# Strain gradient from inclined edge dislocations: three lines in one cell

## Problem

A Ge-doped wurtzite nitride layer is represented by a model film of thickness $h$ grown along $z\parallel c$. Threading edge dislocations cross it with density $\rho$, counted per unit area of a plane $z=\text{const}$. All lines are straight and inclined by the angle $\alpha$ from $z$. The doping enters the model through $\alpha$ alone.

| Quantity | Value | Status |
|---|---:|---|
| thickness $h$ | 1500 nm | given |
| density $\rho$ | 5 × 10⁹ $\mathrm{cm^{-2}}$ | given |
| inclination $\alpha$ | 4° | given reading |
| Burgers vector length $b$ | 0.32 nm | assumed |
| compressive strain at the base, $\epsilon_0$ | 4 × 10⁻⁴ | assumed |

1. Find the smallest set of dislocations, with Burgers vectors along the $\langle 11\bar20\rangle$ directions, that gives an equibiaxial plastic strain.
2. Calculate this strain at height $z$, at the top and averaged over the thickness.
3. Compare the result with the general statement for equally populated symmetry-equivalent directions.
4. Replace each inclined line by a staircase and check the top and mean values.
5. Find where the elastic strain changes sign.

## Conventions and premises

Let $\mathbf m$ be the unit vector along the Burgers vector. It lies in the basal plane and is normal to the extra half-plane of the dislocation. Let $\mathbf e$ be the in-plane unit vector that points from the line into this half-plane, so $\mathbf e\cdot\mathbf m=0$.

Each line leans towards its own $\mathbf e$. Its direction is

$$
\mathbf t=\sin\alpha\,\mathbf e+\cos\alpha\,\hat{\mathbf z},\qquad \mathbf t\cdot\mathbf m=0,
$$

so it keeps pure edge character. With all lines directed upwards and one circuit convention, the same quarter turn takes every $\mathbf m$ to its $\mathbf e$. Reversing a Burgers vector therefore reverses the direction of lean.

The plastic strain $s$ is the stress-free in-plane **contraction**, counted positive. It is averaged over the plane at height $z$ and measured from an array of vertical lines with the same feet at $z=0$. Strains are treated to first order, so contributions of different lines add.

## Solution 1: the smallest cell

**One line.** Leaning towards $\mathbf e$ shortens the extra half-plane. At height $z$ the line has moved sideways by $z\tan\alpha$. Between $z$ and $z+dz$, the half-plane has thus lost a strip of area

$$
dS=z\tan\alpha\,dz
$$

and thickness $b$. The strip has normal $\mathbf m$, and closing the gap it leaves moves the two faces together by $b$ along $\mathbf m$. In a lateral cell of area $A$, the layer has volume $A\,dz$. The mean contraction is the closing displacement times the strip area, divided by the volume:

$$
\mathbf s_1(z)=\frac{b\,dS}{A\,dz}\,\mathbf m\mathbf m^{\mathsf T}
=\frac{b z\tan\alpha}{A}\,\mathbf m\mathbf m^{\mathsf T}.
$$

This strain is uniaxial.

**Number of lines needed.** For $\mathbf m=(\cos\theta,\sin\theta)$,

$$
\mathbf m\mathbf m^{\mathsf T}=\frac12\begin{pmatrix}1&0\\0&1\end{pmatrix}
+\frac12\begin{pmatrix}\cos2\theta&\sin2\theta\\ \sin2\theta&-\cos2\theta\end{pmatrix}.
$$

The sum over the lines is equibiaxial if and only if $\sum e^{2i\theta}=0$. The $\langle11\bar20\rangle$ directions are 60° apart. With $\theta$ measured from one of them, each term $e^{2i\theta}$ is a cube root of unity. One such term has modulus 1, and two have a sum of modulus 2 or 1. Neither sum vanishes. Three terms cancel when each cube root occurs once.

The smallest cell therefore holds **three** dislocations. Take their Burgers vectors at 0°, 120° and 240°:

$$
\mathbf m_1+\mathbf m_2+\mathbf m_3=0,\qquad
\sum_{n=1}^{3}\mathbf m_n\mathbf m_n^{\mathsf T}=\frac32\,\mathbf 1 .
$$

The first relation gives the cell zero net Burgers vector. The second makes the strain equibiaxial.

## Solution 2: strain in closed form

Three lines in the area $A$ mean $\rho=3/A$. Here $A$ is 60000 $\mathrm{nm^2}$. Adding the three contributions gives

$$
\mathbf s(z)=\frac{b z\tan\alpha}{A}\cdot\frac32\,\mathbf 1
=\frac12\,b\rho z\tan\alpha\;\mathbf 1 .
$$

Each in-plane direction thus has the strain

$$
s(z)=gz,\qquad g=\frac12\,b\rho\tan\alpha .
$$

At the top,

$$
\boxed{s(h)=\frac12\,b\rho h\tan\alpha}
$$

and the thickness average is

$$
\boxed{\bar s=\frac1h\int_0^h gz\,dz=\frac14\,b\rho h\tan\alpha}.
$$

The average also follows from the whole area lost by one half-plane. This area is a triangle of height $h$ and base $h\tan\alpha$:

$$
S=\frac12h^2\tan\alpha,\qquad
\bar s=\frac32\,\frac{bS}{Ah}=\frac14\,b\rho h\tan\alpha .
$$

**Numbers.** Each line runs sideways by $h\tan\alpha$ = 105 nm. The strain gradient $g$ is 5.59 × 10⁻⁴ $\mathrm{\mu m^{-1}}$. The plastic strain is 8.39 × 10⁻⁴ at the top and 4.20 × 10⁻⁴ on average. These values belong to the model, since $b$ is assumed.

## Solution 3: comparison with the general statement

Let any number of lines cross the film, with total density $\rho$. Adding the one-line result over all of them gives

$$
\mathbf s(z)=b\rho z\tan\alpha\,\langle\mathbf m\mathbf m^{\mathsf T}\rangle,
$$

where the brackets denote the mean over the lines. Equal population of the symmetry-equivalent directions makes this mean unchanged by a rotation through 120°. Such a rotation multiplies $\langle e^{2i\theta}\rangle$ by $e^{4\pi i/3}\ne1$, so $\langle e^{2i\theta}\rangle=0$. The mean tensor is then a multiple of $\mathbf 1$. Since $\mathbf m$ is a unit vector, its trace is 1, and

$$
\langle\mathbf m\mathbf m^{\mathsf T}\rangle=\frac12\,\mathbf 1 .
$$

This gives the same $s(z)$ as the three-line cell. The factor $\tfrac12$ at the top comes from sharing uniaxial strains between two in-plane directions. The further factor $\tfrac12$ in the average comes from the linear growth of strain with height.

| Quantity | Three-line cell | General statement |
|---|---:|---:|
| strain at the top | 8.39 × 10⁻⁴ | 8.39 × 10⁻⁴ |
| thickness average | 4.20 × 10⁻⁴ | 4.20 × 10⁻⁴ |

The need for equal population appears when the total density is kept and fewer Burgers vector directions are occupied. In units of $b\rho h\tan\alpha$, the principal strains at the top are:

| Occupied directions | Smaller | Larger | Smaller, number | Larger, number |
|---|---:|---:|---:|---:|
| one | 0 | 1 | 0 | 0.00168 |
| two, at 0° and 120° | 1/4 | 3/4 | 4.20 × 10⁻⁴ | 0.00126 |
| three | 1/2 | 1/2 | 8.39 × 10⁻⁴ | 8.39 × 10⁻⁴ |

The mean of the two principal strains is the same in every row, because it is half the trace. Equality of the two principal strains requires the balanced population.

The sign of the lean matters as well. If half the lines of each Burgers vector leaned towards $-\mathbf e$, their half-planes would grow by the area that the others lose. The plane-averaged strain would then be zero.

## Solution 4: staircase check

Replace each inclined line by vertical segments joined by $N$ equal horizontal steps. Each step has length $h\tan\alpha/N$, and step $k$ lies at

$$
z_k=\left(k-\frac12\right)\frac hN,\qquad k=1,\dots,N .
$$

Every step shortens the half-plane above it by its own length. With three lines per cell, it adds the strain $s(h)/N$ at all heights above $z_k$. At the top, all $N$ steps contribute, and their sum is $s(h)$. Step $k$ acts over the fraction $1-z_k/h$ of the thickness, so

$$
\bar s_N=\frac{s(h)}N\sum_{k=1}^{N}\left[1-\frac{k-\frac12}{N}\right]
=s(h)\left[1-\frac{1}{N^2}\cdot\frac{N^2}{2}\right]=\frac12\,s(h).
$$

Both boxed results therefore hold for every $N$. For $N=1$, each line has a single step at mid-height: the lower half of the film has no plastic strain, and the upper half has $s(h)$.

The staircase profile rounds $z/h$ to the nearest multiple of $1/N$. It differs from the linear profile by at most $s(h)/(2N)$. The constant gradient $g$ is recovered as $N\to\infty$.

## Solution 5: elastic strain

Let the film stay flat, with the same total in-plane strain at every height. Elastic strain is total strain minus stress-free strain. Since the stress-free strain is $-s(z)$, the elastic strain, with tension positive, is

$$
\epsilon_{\rm el}(z)=-\epsilon_0+gz .
$$

The compression thus equals $\epsilon_0$ at the base and decreases with height. The local elastic strain vanishes at

$$
z_0=\frac{\epsilon_0}{g}=\frac{2\epsilon_0}{b\rho\tan\alpha}.
$$

For a film grown to thickness $H$ with the same $\rho$ and $\alpha$, the mean elastic strain is $-\epsilon_0+gH/2$. It vanishes at

$$
H_0=\frac{2\epsilon_0}{g}=2z_0 .
$$

**Numbers.** The local strain changes sign at $z_0$ = 715 nm, and the mean strain at $H_0$ = 1430 nm. Both lengths are smaller than $h$. At the full thickness, the elastic strain is 4.39 × 10⁻⁴ at the top and 1.96 × 10⁻⁵ on average, both tensile.

Both curves fall as the inclination $\alpha$ grows: the height $z_0$ of zero local elastic strain and the film thickness $H_0$ of zero mean elastic strain. The density $\rho$ = 5 × 10⁹ $\mathrm{cm^{-2}}$, the Burgers vector length $b$ = 0.32 nm and the base compression $\epsilon_0$ = 4 × 10⁻⁴ are held fixed. Where a curve lies below the horizontal line at $h$ = 1500 nm, the corresponding strain changes sign before the film reaches its full thickness; the local strain does so from a smaller inclination than the mean.

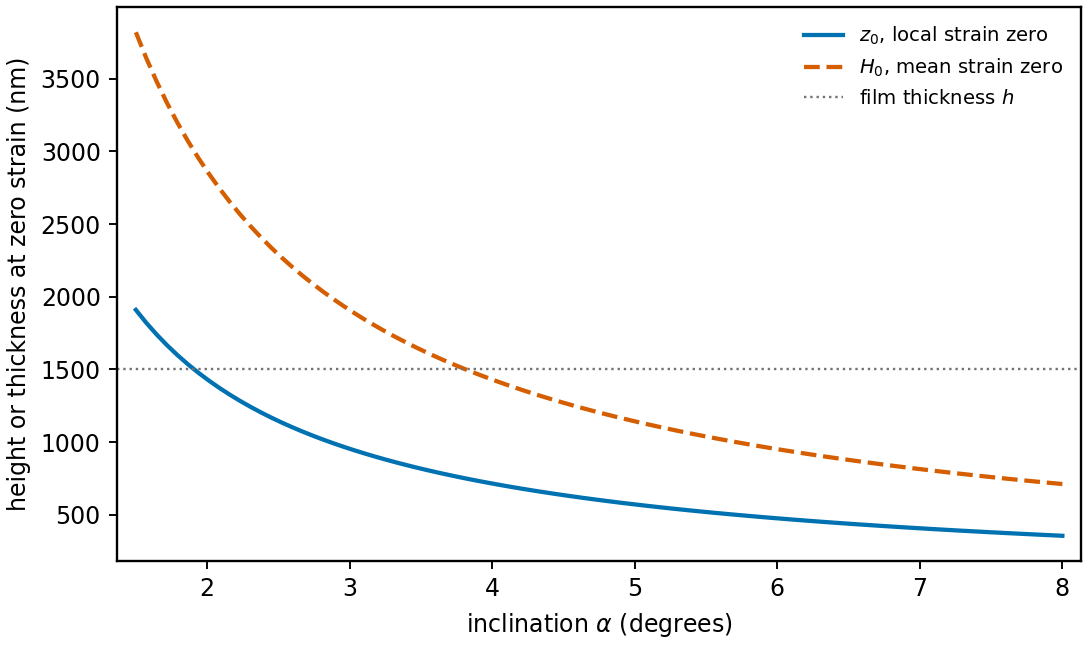

## Final answer

Three edge dislocations with Burgers vectors 120° apart, each leaning into its own extra half-plane, form the smallest cell. They give the equibiaxial plastic strain $\tfrac12 b\rho h\tan\alpha$ at the top and $\tfrac14 b\rho h\tan\alpha$ on average, in agreement with the general statement. The premises are straight edge lines of one inclination, equal population of the equivalent directions and first-order strains.